The Lehmann ellipse beyond the first Born term

1. Conventions and tools

I consider a particle of mass m and energy E = (1/2)ħ²k²/m in the fixed potential

V(r) = −e² exp(−μr)/(4πε₀εr),

the field of a donor screened over the length 1/μ in a medium of relative permittivity ε. With the Bohr radius a_B = 4πε₀εħ²/(me²), the problem contains two pure numbers,

η = 1/(k a_B),   b = μ/(2k),

and the reduced potential is U = k²V/E = −2ηk exp(−μr)/r. I take real k > 0 and η > 0, which means attraction. Every expansion below is in powers of η at fixed k and μ, and a superscript (1) or (2) marks the order.

The scattered wave is f exp(ikr)/r. I write z for the cosine of the scattering angle, q for the transferred wave number, and t = −q² = −2k²(1 − z). The partial-wave series, summed over l = 0, 1, 2, …, is

f = (1/k) Σ (2l + 1) a_l P_l(z),   a_l = exp(iδ_l) sin δ_l.   (1)

For complex z, the symbols Re f and Im f stand for this series with the coefficients Re a_l and Im a_l. They are the analytic continuations of the real and imaginary parts from the interval −1 ≤ z ≤ 1.

I need three known results. The first is Neumann's theorem: if lim sup |a_l|^(1/l) = exp(−χ) with χ > 0, the series converges inside the ellipse with foci ±1 and semi-major axis cosh χ, and diverges outside it. I name each such ellipse by its semi-major axis. The second is Heine's expansion in Legendre functions of the second kind,

1/(Z − z) = Σ (2l + 1) Q_l(Z) P_l(z),   (2)

for real Z > 1 and z inside the ellipse Z. The third is Heine's integral, which gives Q_l(cosh χ) as the integral of (cosh χ + sinh χ cosh u)^(−l−1) over u > 0. Taking a factor exp χ out of the bracket, I have

Q_l(cosh χ) = exp[−(l + 1)χ] ∫₀^∞ du [1 + (1 − exp(−2χ)) sinh²(u/2)]^(−l−1).   (3)

The remaining integral is positive and falls as χ grows. Hence, for χ′ > χ and every l,

0 < Q_l(cosh χ′)/Q_l(cosh χ) < exp[−(l + 1)(χ′ − χ)].   (4)

At large l and fixed χ the integrand of (3) narrows to the Gaussian exp[−l(1 − exp(−2χ))u²/4]. With L = l + 1/2, Laplace's method gives

Q_l(cosh χ) ≈ [π/(2L sinh χ)]^(1/2) exp(−Lχ),   (5)

where ≈ means that the ratio of the two sides tends to 1 as l → ∞.

2. Where the assumption enters

The Fourier transform of U is −8πηk/(q² + μ²), and the first Born amplitude is −1/(4π) times this:

f⁽¹⁾ = 2ηk/(μ² − t) = (η/k)/(z₀ − z),   z₀ = 1 + μ²/(2k²).   (6)

I put z₀ = cosh ξ₀. Since z₀ = 1 + 2b², this means sinh(ξ₀/2) = b and sinh ξ₀ = 2b√(1 + b²). The expansion a_l = δ_l + iδ_l² + O(δ_l³) gives, order by order,

a_l⁽¹⁾ = δ_l⁽¹⁾,   a_l⁽²⁾ = δ_l⁽²⁾ + i(δ_l⁽¹⁾)².

Comparing (6) with (1) and (2), I find

δ_l⁽¹⁾ = η Q_l(z₀).   (7)

The assumption enters at the next step, where δ_l is replaced by δ_l⁽¹⁾ at large l. Three statements then follow. By (5), the phases decay as l^(−1/2) exp(−l arccosh z₀). By Neumann's theorem, the series for f converges inside the ellipse z₀, the Lehmann ellipse. Finally, Im a_l = sin²δ_l decays with twice the exponent, so the series for Im f converges inside the larger ellipse

z₂ = cosh 2ξ₀ = 2z₀² − 1.

The smallness of δ_l⁽¹⁾ at large l does not justify the replacement. Unitarity fixes the imaginary part of a_l⁽²⁾ as a square, but it leaves δ_l⁽²⁾ as a separate function of l. If that function had a smaller decay exponent than ξ₀, it would shrink the ellipse of the second-order amplitude however small η was. If it decayed in the same way as (7), it would change the prefactor of the large-l law. I therefore drop the assumption and compute δ_l⁽²⁾ with its full dependence on l.

3. The second-order amplitude

Let k_i and k_f be the incoming and outgoing wave vectors, both of length k, and let p be the intermediate wave vector. One iteration of the Lippmann–Schwinger equation gives two transforms of the potential, the outgoing propagator, and the factor 1/[4π(2π)³]:

f⁽²⁾ = (2η²k²/π²) ∫ d³p / [(p² − k² − i0) A B],   (8)

with A = (p − k_i)² + μ² and B = (p − k_f)² + μ². I work at physical angles and continue in t afterwards. Feynman's formula joins the two potential denominators:

1/(AB) = (1/2) ∫₋₁¹ ds [(1 + s)A/2 + (1 − s)B/2]^(−2).

Completing the square turns the bracket into (p − K)² + Λ², where K = (1 + s)k_i/2 + (1 − s)k_f/2 and

K² = k² − (1 − s²)q²/4,   Λ² = μ² + (1 − s²)q²/4.

The functions 1/(p² − k² − i0) and 1/(p² + Λ²)² are the Fourier transforms of exp(ikr)/(4πr) and exp(−Λr)/(8πΛ). The convolution theorem therefore reduces the integral over p to a radial one:

∫ d³p (p² − k² − i0)^(−1) [(p − K)² + Λ²]^(−2)
 = (π²/Λ) ∫₀^∞ dr exp[(ik − Λ)r] sin(Kr)/K
 = π²/[Λ(K² + (Λ − ik)²)].   (9)

Because K² + Λ² = k² + μ², the last inner bracket equals μ² − 2ikΛ. The result is even in s, so

f⁽²⁾ = 2η²k² ∫₀¹ ds / [Λ(μ² − 2ikΛ)].   (10)

To separate the real and imaginary parts I define

t₂ = 4μ² + μ⁴/k² = 4k² sinh²ξ₀,   D² = k²(t₂ + q²).

The squared modulus of μ² − 2ikΛ is μ⁴ + 4k²Λ² = k²[t₂ − (1 − s²)t], and the imaginary part becomes

Im f⁽²⁾ = 4η²k ∫₀¹ ds / [t₂ − (1 − s²)t] = [4η²k²/(qD)] artanh(kq/D).   (11)

The denominator under the integral has no zero unless t is real and t ≥ t₂. The point t = t₂ is z = 1 + 2 sinh²ξ₀ = z₂. Thus (11) recovers the larger ellipse directly from the amplitude, without a sum over partial waves.

4. The real part as a sum of poles

The new information is in the real part of (10),

Re f⁽²⁾ = 2η²k²μ² ∫₀¹ ds / [Λ(μ⁴ + 4k²Λ²)].

I want t to appear in a simple pole, so that (2) applies. The substitution w = μs/Λ achieves this, and w runs from 0 to 1 as s does. With M² = μ² + q²/4 it gives

dw/ds = μM²/Λ³,   M²/Λ² = 1 + q²w²/(4μ²).

Since μ⁴ + 4k²M² = D², the square root disappears:

Re f⁽²⁾ = 2η²k²μ ∫₀¹ dw / (D² + μ²q²w²/4) = [4η²k²/(qD)] arctan[μq/(2D)].   (12)

The denominator under this integral is k²[t₂ − t(1 + b²w²)], which is linear in t. I now put bw = tan θ, so that θ runs from 0 to θ₀ = arctan b, and obtain

Re f⁽²⁾ = 4η²k ∫₀^θ₀ dθ / (t₂ cos²θ − t) = (2η²/k) ∫₀^θ₀ dθ / (cosh χ(θ) − z),   (13)

where χ(θ) is defined by

sinh(χ/2) = sinh ξ₀ cos θ.

Each element of (13) has the form of the first Born amplitude (6), with a positive weight and a displaced pole. At θ = 0 the pole lies at t = t₂, where χ = 2ξ₀. At θ = θ₀ it lies at t = 4μ², because t₂ = 4μ²(1 + b²) and cos²θ₀ = 1/(1 + b²). I call the corresponding point z₁:

z₁ = cosh ξ₁ = 1 + 2μ²/k²,   sinh(ξ₁/2) = 2b.

The poles thus fill the segment from z₁ to z₂, and Re f⁽²⁾ is analytic off that segment. From b < 2b < 2b√(1 + b²) I get the ordering

ξ₀ < ξ₁ < 2ξ₀

at every energy. Applying (2) under the integral in (13) gives the correction I am after:

δ_l⁽²⁾ = 2η² ∫₀^θ₀ dθ Q_l(cosh χ(θ)).   (14)

It is positive for every l and even in η. It therefore increases the phase of an attractive centre, and it opposes the negative first-order phase of a repulsive one.

I check the sign and the factor by a route that uses neither (8) nor Feynman's formula. In the variable x = kr, two iterations of the radial equation with the standing-wave Green function give

δ_l⁽²⁾ = −8η² ∫₀^∞ dx x j_l(x) y_l(x) exp(−2bx) ∫₀^x dx′ x′ j_l(x′)² exp(−2bx′).

Here j_l and y_l are the spherical Bessel functions, with j₀ = (sin x)/x and y₀ = −(cos x)/x. For l = 0 I put x′ = vx and write the product of trigonometric functions as a sum of three sines. Each sine integrates over x to an arctangent, which leaves

δ₀⁽²⁾ = η² ∫₀¹ (dv/v) [2 arctan(1/(b(1 + v))) − arctan(1/b) − arctan((1 − v)/(b(1 + v)))].   (15)

I compare (14) with (15) numerically in section 7.

5. The correction at large l

By (4), Q_l falls as its argument grows. The integrand of (14) lies between its two end values, so

2η²θ₀ Q_l(z₂) < δ_l⁽²⁾ < 2η²θ₀ Q_l(z₁).   (16)

I measure the correction by the ratio R_l = δ_l⁽²⁾/δ_l⁽¹⁾. Dividing the upper bound by (7) and using (4) once more, I obtain, for every l,

0 < R_l < 2ηθ₀ exp[−(l + 1)(ξ₁ − ξ₀)].   (17)

As ξ₁ > ξ₀, the relative correction vanishes exponentially with l, whatever the value of η. For a chosen tolerance ρ < 2ηθ₀, it is below ρ for all l from

l_ρ = integer part of ln(2ηθ₀/ρ)/(ξ₁ − ξ₀)

onward.

The bounds (16) leave the decay exponent of δ_l⁽²⁾ somewhere between ξ₁ and 2ξ₀. To fix it I insert (5) into (14). As l → ∞ the integral is governed by the end θ = θ₀, where χ is smallest and has the slope

dχ/dθ = −4b²/√(1 + 4b²).

Integrating the exponential away from that end replaces the interval length θ₀ in the upper bound by √(1 + 4b²)/(4b²L). Hence

δ_l⁽²⁾ ≈ η² √(1 + 4b²) Q_l(z₁)/(2b²L),   (18)

which decays as l^(−3/2) exp(−lξ₁). This step requires the exponential to die out within the interval, that is, L(2ξ₀ − ξ₁) ≫ 1. For small b the difference is

2ξ₀ − ξ₁ = 4 arsinh b − 2 arsinh 2b = 2b³ + O(b⁵),

so (18) sets in at l of order 1/b³, whereas (16) and (17) hold from l = 0.

This settles the two possibilities raised in section 2. Through second order the coefficient in (1) is

a_l = δ_l⁽¹⁾ (1 + R_l + iδ_l⁽¹⁾),

and the bracket tends to 1. The exponent ξ₀, the power l^(−1/2), the prefactor and the ellipse z₀ are all unchanged. The series for Re f⁽²⁾ by itself converges in the ellipse z₁, which lies strictly between z₀ and z₂. Since ξ₁ < 2ξ₀, the ratio δ_l⁽²⁾/(δ_l⁽¹⁾)² grows without bound. Estimating the correction by the square of the first-order phase would therefore give the wrong exponent.

6. The correction to the absorptive part

Expanding sin²δ_l, I find

Im a_l = (δ_l⁽¹⁾)² (1 + 2R_l) + O(η⁴).   (19)

In each absorptive partial wave the term of order η³ is 2R_l times the leading term. By (7) and (18), the term of order η³ decays with the exponent ξ₀ + ξ₁, which exceeds 2ξ₀. Its series converges in the ellipse cosh(ξ₀ + ξ₁), whose right vertex is at

t₃ = 4k² sinh²[(ξ₀ + ξ₁)/2] = μ² [√(1 + 4b²) + 2√(1 + b²)]² > 9μ².

Through order η³, the ellipse of Im f thus remains z₂.

A dispersion integral over energy at fixed t < 0 needs Im f down to k = 0. For k² < −t/4 this means z < −1, outside the physical interval, and the series (1) supplies the value if t lies inside the ellipse. In the t plane the ellipse z₂ has its foci at 0 and −4k², and its vertices at t₂ and −4k² − t₂. The point of an ellipse nearest to a focus is the adjacent vertex, and t₂ > 4μ². The disc |t| ≤ 4μ² therefore lies inside at every energy. Along the negative axis the reach is

4k² + t₂ = 8μ² + (2k − μ²/k)² ≥ 8μ².

So the series supplies the absorptive part at every energy for 0 ≤ −t < 8μ², which includes the range −t < 4μ². The term of order η³ changes the value of Im f in these regions and leaves the regions as they are.

7. Size of the correction for a model of n-Ge

I take the temperature T = 77 K and the electron density n = 10¹⁶ cm⁻³, supplied by singly ionised donors that scatter independently. For the permittivity I use the compiled value for Ge, ε = 16.2 (Ioffe Institute, listed for 300 K), and I assume that it holds at T. The electrons occupy a model band, isotropic and parabolic, with an assumed mass of 0.2 electron masses. I also assume Boltzmann statistics and linear static screening, so that

μ² = ne²/(ε₀εk_BT).

The numbers below belong to this model. At the energy E = k_BT = 6.64 meV they are

1/μ = 24.4 nm,   1/k = 5.36 nm,   a_B = 4.29 nm,
η = 1.25,   b = 0.110,   2ηθ₀ = 0.274.

The three ellipses and their exponents are

z₀ = 1.0242,   ξ₀ = 0.2194,
z₁ = 1.0967,   ξ₁ = 0.4362,
z₂ = 1.0978,   2ξ₀ = 0.4388.

To evaluate (7) and (14) I use the hypergeometric form of (3),

Q_l(cosh χ) = √π [Γ(l + 1)/Γ(l + 3/2)] exp[−(l + 1)χ] ₂F₁(1/2, l + 1; l + 3/2; exp(−2χ)).

The table gives the two phases in radians, their ratio, and the bound (17) on that ratio.

l | δ_l⁽¹⁾ | δ_l⁽²⁾ | R_l (%) | bound (%)
0 | 2.77 | 0.525 | 19.0 | 22.0
2 | 1.05 | 0.123 | 11.7 | 14.3
5 | 0.392 | 0.0233 | 5.95 | 7.45
10 | 0.0980 | 0.00193 | 1.97 | 2.52
20 | 0.00798 | 1.75 × 10⁻⁵ | 0.220 | 0.288
40 | 7.14 × 10⁻⁵ | 1.97 × 10⁻⁹ | 0.00276 | 0.00377

For l = 0, formula (14) gives 0.52508 rad and the radial formula (15) gives 0.52508 rad, so the two routes agree. Each R_l is the ratio of two terms of the expansion in η. I draw no value of the full phase from the first two rows, where the first-order term already exceeds one radian.

The impact parameter l/k equals the screening length at l = k/μ = 4.55. At l = 5 the second-order phase is 5.95% of the first-order one, and by (19) the term of order η³ in the absorptive partial wave is 11.9% of the leading term. The bound falls by a factor 1.24 with each further unit of l, and it guarantees a correction below one per cent from l = 15 onward.

The endpoint law (18) requires l well above 1/(2ξ₀ − ξ₁) = 387, which is beyond every row of the table. For the tabulated waves the two-sided bound (16) applies instead. At l = 10 it confines δ_l⁽²⁾ between 0.00191 and 0.00197 rad, and its upper end exceeds the value from (14) by 2.0%.

I can also express the correction as a change in the decay rate. The local rate ln(δ_l/δ_(l+1)) tends to ξ₀ for the first-order phases. Adding the second-order phases raises it by

ln[(1 + R_l)/(1 + R_(l+1))].

At l = 10 this increase is 0.00382, or 1.7% of ξ₀. By (17) it tends to zero with l, so it alters the slope at finite l without moving the ellipse. At the same l = 10, the asymptotic form (5) exceeds Q_l(z₀) by 4.8%. There the passage from Q_l to the l^(−1/2) law changes the phase by more than the second Born term does.

Although η exceeds 1 here, every R_l is below 1, because (17) contains η in the product 2ηθ₀. Since θ₀ = arctan b < b, this product has the bound

R_l < 2ηθ₀ < g,   g = 2ηb = μ/(k²a_B) = e²μ/(8πε₀εE).   (20)

The number g is half the Coulomb energy at one screening length divided by the kinetic energy, and the mass has cancelled from it. At E = k_BT it becomes

g = μ³/(8πn) = 0.275,

which varies as n^(1/2) T^(−3/2) at fixed ε. This ceiling on the relative correction holds for any value of the assumed mass. The mass enters the bound (17) through b, which sets both θ₀/b and the rate ξ₁ − ξ₀.

Raising the energy or lowering the density reduces the prefactor of (17), but it also reduces b and slows the decay with l. At E = 3k_BT and the same density, the prefactor is 0.0915 and the rate is 0.126, against 0.217 at E = k_BT. The one per cent guarantee then starts at l = 17. At E = k_BT and the lower density n = 10¹⁵ cm⁻³, the prefactor is 0.0869, the rate is 0.0694, and the guarantee starts at l = 31. In both cases the ceiling on the correction is lower, yet the bound needs more partial waves to reach the same tolerance.

The bound (17) thus trades its prefactor against its rate, as I show by plotting it against $l$ at $T$ = 77 K for $E = k_BT$ and $E = 3k_BT$ at $n$ = 10¹⁶ cm⁻³, and for $E = k_BT$ at $n$ = 10¹⁵ cm⁻³. The points are the tabulated ratios $R_l$, which belong to the first case and lie just below its line. The other two lines start lower but fall more slowly, and they cross the first before they reach one per cent.

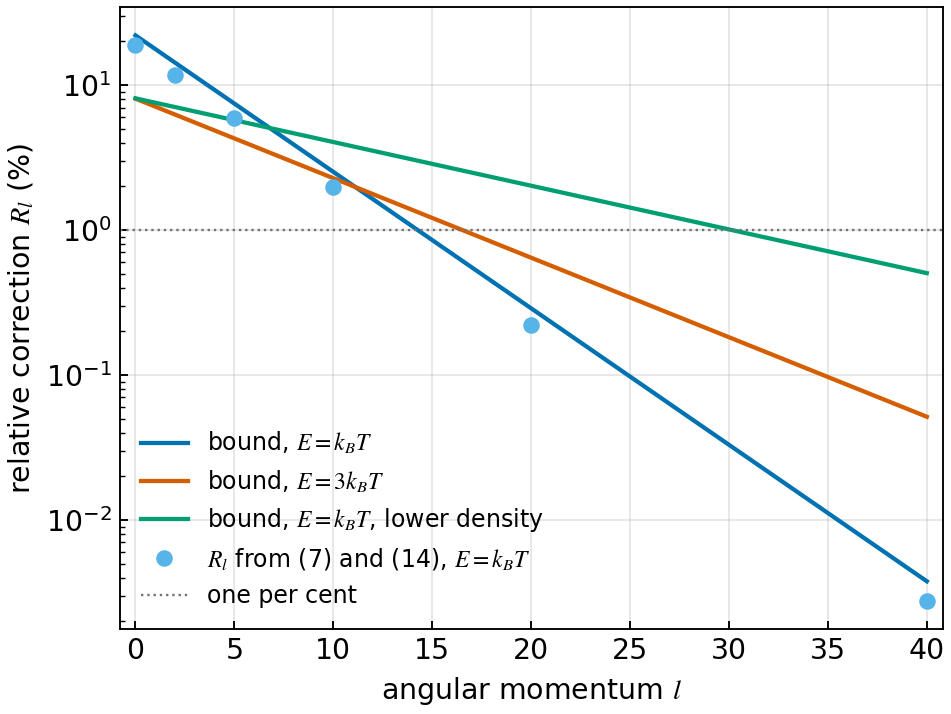

These results rest on a single Yukawa potential whose screening length is held fixed as η varies, an isotropic parabolic band and real k > 0. They hold through order η² for the phases and for f, and through order η³ for Im f.